# Multiple trapping and the demarcation energy

## The lines under comment

A pulse of carriers enters an amorphous layer at $t=0$. A carrier drifts while it is free above the mobility edge and stands still while it sits in a tail state. Three statements describe what follows.

1. At time $t$ the tail is divided at the depth $E_d(t)=kT\ln(\nu_0t)$: most of the carriers held in deeper states have not been re-emitted.
2. Before transit the free fraction falls as $(\nu_0t)^{-(1-\alpha)}$, with $\alpha=T/T_0$.
3. After transit $g(E_d)$ is proportional to $t\,I(t)/kT$.

The comments supply the prefactors, the width of the dividing line and two derivations.

**Symbols and premises.** The depth $E\ge 0$ is counted downward from the mobility edge. The tail holds $N_t$ states per volume, with density

$$g(E)=\frac{N_t}{kT_0}\,e^{-E/kT_0},\qquad 0<\alpha<1 .$$

A free carrier is captured into the states in $dE$ at the rate $b\,g(E)\,dE$, with one coefficient $b$ for all depths. The total capture rate is $\omega_0=bN_t$. A trapped carrier is released at the rate $r(E)=\nu_0e^{-E/kT}$. The traps stay nearly empty, so the rates are linear in the carrier number, and no carrier recombines.

The layer has thickness $L$ and a uniform field $F$. The carriers start free at $x=0$, drift at $\mu_0F$ while free, and do not diffuse. The free time needed to cross is $\theta=L/(\mu_0F)$. By the Shockley–Ramo theorem a free carrier of charge $q_c$ contributes the current $q_c\mu_0F/L=q_c/\theta$. For an injected charge $Q$,

$$I(t)=\frac{Q}{\theta}\,f_L(t),$$

where $f_L$ is the fraction that is free and still inside the layer. The same fraction in a layer without an exit is called $f(t)$. The sign $\simeq$ marks the leading term at late times.

## First derivation: occupancies in real time

**Comment 1, on "have not been re-emitted".** A state filled at $t=0$ still holds its first carrier at time $t$ with probability

$$e^{-r(E)t}=\exp\!\left[-e^{-(E-E_d)/kT}\right].$$

This is 0.368 at $E_d$, 0.873 at $2kT$ below it, and 6.18 × 10⁻⁴ at $2kT$ above it. The dividing line is therefore a step smeared over a few $kT$. A carrier captured at a later time $t'$ has had the shorter time $t-t'$ to escape.

**Comment 2, on where the exponent $\alpha$ enters.** Per injected carrier, let $\varphi(E,t)\,dE$ be the number trapped in $dE$. The rate equation $\partial_t\varphi=b\,g\,f-r\varphi$, with empty traps at the start, has the solution

$$\varphi(E,t)=b\,g(E)\int_0^t f(t')\,e^{-r(E)(t-t')}\,dt' .$$

Every carrier is either free or trapped, so

$$1=f(t)+\int_0^t f(t')\,K(t-t')\,dt',\qquad K(\tau)=b\int_0^\infty g(E)\,e^{-r(E)\tau}\,dE .$$

Put $u=e^{-E/kT}$. Then $g\,dE$ becomes $N_t\,\alpha\,u^{\alpha-1}du$ with $u$ running from 0 to 1, and for $\nu_0\tau\gg1$

$$K(\tau)=\omega_0\,\alpha\int_0^1u^{\alpha-1}e^{-\nu_0\tau u}\,du\simeq\omega_0\,\Gamma(1+\alpha)\,(\nu_0\tau)^{-\alpha}.$$

The number of states deeper than $E_d(\tau)$ is $N_te^{-E_d/kT_0}=N_t(\nu_0\tau)^{-\alpha}$. Apart from the factor $\Gamma(1+\alpha)$, $K(\tau)$ is thus the rate of capture into states below the demarcation energy.

**Comment 3, on the decay of the free fraction.** At late times drop $f$ against 1 and use the late form of $K$ at every lag. What remains is Abel's integral equation,

$$1=\omega_0\,\Gamma(1+\alpha)\,\nu_0^{-\alpha}\int_0^t\frac{f(t')}{(t-t')^{\alpha}}\,dt' .$$

Insert $f=Ct^{\alpha-1}$ and set $t'=vt$. All powers of $t$ cancel, and the integral becomes

$$C\int_0^1v^{\alpha-1}(1-v)^{-\alpha}\,dv=\frac{C\,\pi}{\sin\pi\alpha}.$$

Solving for $C$ gives

$$f(t)\simeq\frac{\nu_0}{\omega_0}\,\frac{\sin\pi\alpha}{\pi\,\Gamma(1+\alpha)}\,(\nu_0t)^{-(1-\alpha)} .$$

The late kernel is wrong at lags shorter than about $1/\nu_0$. For the power law just found, these lags supply the share

$$\frac{\sin\pi\alpha}{\pi(1-\alpha)}\,(\nu_0t)^{-(1-\alpha)}$$

of the integral, which vanishes as $t$ grows.

**Comment 4, on where the trapped carriers are.** Insert the power law into $\varphi$ and write $\rho=r(E)\,t$:

$$\varphi(E,t)\simeq b\,g(E)\,f(t)\,t\,J(\rho),\qquad J(\rho)=\int_0^1v^{\alpha-1}e^{-\rho(1-v)}\,dv .$$

Well above $E_d$ we have $\rho\gg1$ and $J\simeq1/\rho$. There $\varphi\simeq b\,g f/r$, which is the balance of capture and release, and it rises with depth as $e^{(1/kT-1/kT_0)E}$. Well below $E_d$ we have $\rho\ll1$ and $J\simeq1/\alpha$. There $\varphi$ copies $g$ and falls as $e^{-E/kT_0}$. The trapped charge therefore gathers around $E_d$, and this packet sinks by $kT\ln10$ per decade of time.

**Comment 5, on the current after transit.** During its crossing each carrier spends the free time $\theta$, so it is captured on average $b\,g(E)\,\theta\,dE$ times in $dE$. Captures below $E_d(t)$ then number

$$\theta\,\omega_0\,(\nu_0t)^{-\alpha}$$

per carrier. Let $t$ be so late that this is small. A carrier still in the layer has then, to leading order, suffered one deep capture, below $E_d(t)$ or within a few $kT$ above it, and its dwell there outlasts all its other delays.

The free time is spread evenly over the thickness, so the deep captures are spread evenly over $x$. A carrier released at $x$ still has the path $L-x$ to travel and induces the charge $q_c(1-x/L)$, whose mean is $q_c/2$. With the release rate $r\,e^{-rt}$ for each deep state,

$$I(t)\simeq\frac{Q\,b\,\theta}{2}\int_0^\infty g(E)\,r(E)\,e^{-r(E)t}\,dE .$$

**Comment 6, on the factor $t/kT$.** Let $x=(E-E_d)/kT$ now denote the scaled depth. Then $rt=e^{-x}$, and

$$r\,e^{-rt}=\frac{h(x)}{t},\qquad h(x)=\exp\!\left(-x-e^{-x}\right),\qquad dE=kT\,dx .$$

The window $h$ has unit area and its maximum lies at $x=0$. The factor $1/t$ comes from the release rate and the factor $kT$ from the width of the window:

$$\frac{t\,I(t)}{kT}\simeq\frac{Q\,b\,\theta}{2}\,\bar g(E_d),\qquad \bar g(E_d)=\int g(E_d+kTx)\,h(x)\,dx .$$

If $g$ changes little across the window, $\bar g$ may be replaced by $g(E_d)$. For the exponential tail the average can be done in closed form at late times,

$$\bar g(E_d)\simeq g(E_d)\int_{-\infty}^{\infty}e^{-\alpha x}h(x)\,dx=\Gamma(1+\alpha)\,g(E_d).$$

The proportionality in statement 3 then holds with a constant factor, and $I\propto t^{-1-\alpha}$.

## Second derivation: a clock that runs in free time

**Comment 7, on replacing occupancies by one random sum.** Follow a single carrier and label its history by the free time $\sigma$ it has accumulated. The captures into $dE$ form a Poisson process in $\sigma$ with rate $b\,g\,dE$. Each adds an exponentially distributed dwell of mean $1/r$ to the laboratory time $\mathcal T(\sigma)$. One dwell has the Laplace average $r/(s+r)$, so the compound Poisson sum gives

$$\left\langle e^{-s\mathcal T(\sigma)}\right\rangle=e^{-\sigma\Phi(s)},\qquad \Phi(s)=s+b\int_0^\infty g(E)\,\frac{s}{s+r(E)}\,dE .$$

The expected free time spent between $t$ and $t+dt$ is $f(t)\,dt$. It is also the integral over $\sigma$ of the probability that $\mathcal T(\sigma)$ falls in $dt$. Without an exit $\sigma$ runs to infinity; in the layer it ends at $\theta$. Hence

$$\tilde f(s)=\frac1{\Phi(s)},\qquad \tilde I(s)=Q\,\frac{1-e^{-\theta\Phi(s)}}{\theta\,\Phi(s)} .$$

As $s\to0$, $\Phi\to0$ and $\tilde I\to Q$: the whole injected charge is collected.

**Comment 8, on the power of $s$.** With $u=e^{-E/kT}=(s/\nu_0)v$ the trap term is

$$\omega_0\,\alpha\left(\frac{s}{\nu_0}\right)^{\alpha}\int_0^{\nu_0/s}\frac{v^{\alpha-1}}{1+v}\,dv .$$

For $s\ll\nu_0$ the upper limit may go to infinity, where the integral is $\pi/\sin\pi\alpha$. Since $\alpha<1$, the separate term $s$ vanishes faster than $s^\alpha$. Thus

$$\Phi(s)\simeq\omega_0\,\frac{\pi\alpha}{\sin\pi\alpha}\left(\frac{s}{\nu_0}\right)^{\alpha}.$$

**Comment 9, on going back to time.** $\Phi$ is analytic off the cut $-\nu_0\le s\le0$. Its imaginary part has the sign of $\mathrm{Im}\,s$, so its zeros off the cut must be real. For $s<-\nu_0$ it increases from $-\infty$ to $+\infty$ and has one zero, which gives $f$ a part that decays faster than $e^{-\nu_0t}$. The rest of $f$ is an integral along the cut. By Watson's lemma its late form follows from the leading power at $s=0$, and $s^{-\alpha}$ returns $t^{\alpha-1}/\Gamma(\alpha)$:

$$f(t)\simeq\frac{\sin\pi\alpha}{\pi\alpha\,\Gamma(\alpha)}\,\frac{\nu_0^{\alpha}}{\omega_0}\,t^{\alpha-1}.$$

Because $\alpha\Gamma(\alpha)=\Gamma(1+\alpha)$, this is the result of Comment 3, prefactor included.

**Comment 10, on the transit.** The exit enters through $\theta\Phi$ alone. Its size at $s=1/t$ is

$$\eta(t)=\theta\,\omega_0\,\frac{\pi\alpha}{\sin\pi\alpha}\,(\nu_0t)^{-\alpha},$$

and $\eta(t_T)=1$ defines the transit time used here:

$$t_T=\frac1{\nu_0}\left(\theta\,\omega_0\,\frac{\pi\alpha}{\sin\pi\alpha}\right)^{1/\alpha}.$$

After transit, expand in small $\theta\Phi$:

$$\frac{\tilde I}{Q}=1-\frac{\theta\Phi}{2}+\frac{\theta^2\Phi^2}{6}-\dots$$

Since $s/(s+r)=1-r/(s+r)$, the linear term contains

$$\frac{b\,\theta}{2}\int_0^\infty g(E)\,\frac{r}{s+r}\,dE .$$

The other parts of the first two terms are a constant and a multiple of $s$, which contribute nothing at $t>0$. The transform of $r\,e^{-rt}$ is $r/(s+r)$, so

$$I(t)\simeq\frac{Q\,b\,\theta}{2}\int_0^\infty g(E)\,r\,e^{-rt}\,dE .$$

This is the current of Comment 5. The factor $1/2$, there a mean over the release positions, is here the second coefficient of an exponential series. The substitution of Comment 6 turns the integral into $(kT/t)\,\bar g(E_d)$ and completes statement 3.

**Comment 11, on how late is late.** For the exponential tail the quadratic term changes the current by the relative amount

$$-\frac23\,\eta(t)\,\cos(\pi\alpha)\,\frac{\Gamma(1+2\alpha)}{\Gamma(1+\alpha)} .$$

It follows from the rule that $s^{\beta}$ returns $t^{-\beta-1}/\Gamma(-\beta)$, applied to $\beta=\alpha$ and $\beta=2\alpha$. The correction dies out as $t^{-\alpha}$.

## Numbers for a model absorber layer

**Comment 12, on a layer in the role of an a-SiGe:H absorber.** Take $T=$ 300 K, a thickness of 1 µm and a voltage of 5 V across the layer. The tail width $kT_0=$ 45 meV, the rates $\nu_0=$ 10¹² s$^{-1}$ and $\omega_0=$ 2 × 10¹² s$^{-1}$, and the free mobility 10 cm² V$^{-1}$ s$^{-1}$ are assumed. The results belong to this model.

The current steepens on the way through the transit, leaving the power law $t^{-(1-\alpha)}$ and joining $t^{-1-\alpha}$ at times well beyond $t_T=$ 99.2 ns. Plotted is $\theta I/Q$ from the inversion of $\tilde I$ with the small-$s$ form of $\Phi$ from Comment 8, together with the leading terms before and after transit. The temperature, thickness, voltage and model parameters are held at the values just given.

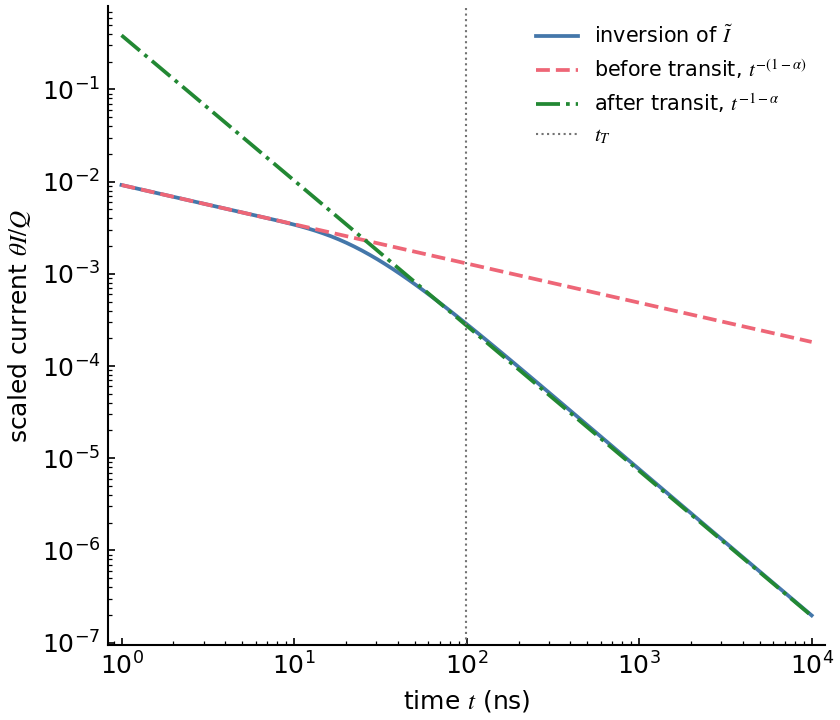

| Quantity | Value |
|---|---|
| $\alpha$ | 0.574 |
| $\theta$ | 200 ps |
| $t_T$ | 99.2 ns |
| $E_d$ at 1 ns | 179 meV |
| $f$ at 1 ns, from the late formula | 0.00919 |
| $E_d$ at 1 ms | 536 meV |
| $\eta$ at 1 ms | 0.00501 |
| correction of Comment 11 at 1 ms | 9.33 × 10⁻⁴ |

The late formula can be checked against a numerical inversion of $\tilde f=1/\Phi$. For $|s|<\nu_0$, write the integral of Comment 8 as the one to infinity minus the part beyond $\nu_0/s$, and expand $1/(1+v)$ there in powers of $1/v$. The trap term becomes

$$\omega_0\left[\frac{\pi\alpha}{\sin\pi\alpha}\left(\frac{s}{\nu_0}\right)^{\alpha}+\alpha\sum_{n=1}^{\infty}\frac{(-s/\nu_0)^n}{n-\alpha}\right].$$

Keep the sum up to $n=3$ and integrate over $|y|\le6$ along the parabola $s=(1+iy)^2/t$, which encloses the singularities on the negative real axis. At 1 ns this gives $f=$ 0.00925.

**Comment 13, on reading a density of states from the current.** The window $h$ has the standard deviation $\pi kT/\sqrt6$, here 33.2 meV. Between 1 ms and 10 ms, $E_d$ moves down by 59.5 meV and $tI$ falls to 0.266 of its value. The slope of $\ln(tI)$ against $E_d$ is $-1/kT_0$.

Setting $\Gamma(1+\alpha)=1$ multiplies the inferred density by 0.891. For this tail that equals a shift of the energy axis by $-kT_0\ln\Gamma(1+\alpha)$, or 5.20 meV.

A tenfold error in $\nu_0$ shifts every $E_d$ by $kT\ln10=$ 59.5 meV and leaves the slope unchanged.

The absolute scale needs $b$. For a non-degenerate band with effective density of states $N_c$, and traps without a degeneracy factor, detailed balance gives $b=\nu_0/N_c$. For slowly varying $g$ the current then yields

$$g(E_d)\simeq\frac{2N_c}{Q\,\theta\,\nu_0}\,\frac{t\,I(t)}{kT}.$$

## What each route assumes

**Both routes** use the premises stated at the start: nearly empty traps, one $b$ and one $\nu_0$ for all depths, no recombination, a uniform field and no diffusion. Statement 2 also needs the exponential tail with $0<\alpha<1$, times with $\nu_0t\gg1$ and $f\ll1$, and no exit yet. Statement 3 needs $t\gg t_T$. For a tail of another shape, it needs $\theta\Phi(1/t)\ll1$ and a $g$ that varies slowly across the window $h$.

**The first route** assumes in addition that the late kernel may stand at all lags and that $f$ may be dropped from the carrier balance. For the current it assumes that one deep dwell outlasts every other delay of the carrier. In return it shows where the charge sits in energy and in space.

**The second route** assumes that successive captures and dwells are statistically independent, which follows from constant linear rates. It also assumes that every carrier leaves after the same free time $\theta$. The return to time uses the behaviour at small $s$ and, for the layer, $t>\theta$. It needs neither a trial power law nor a picture of single deep captures, and it supplies the next term of the current.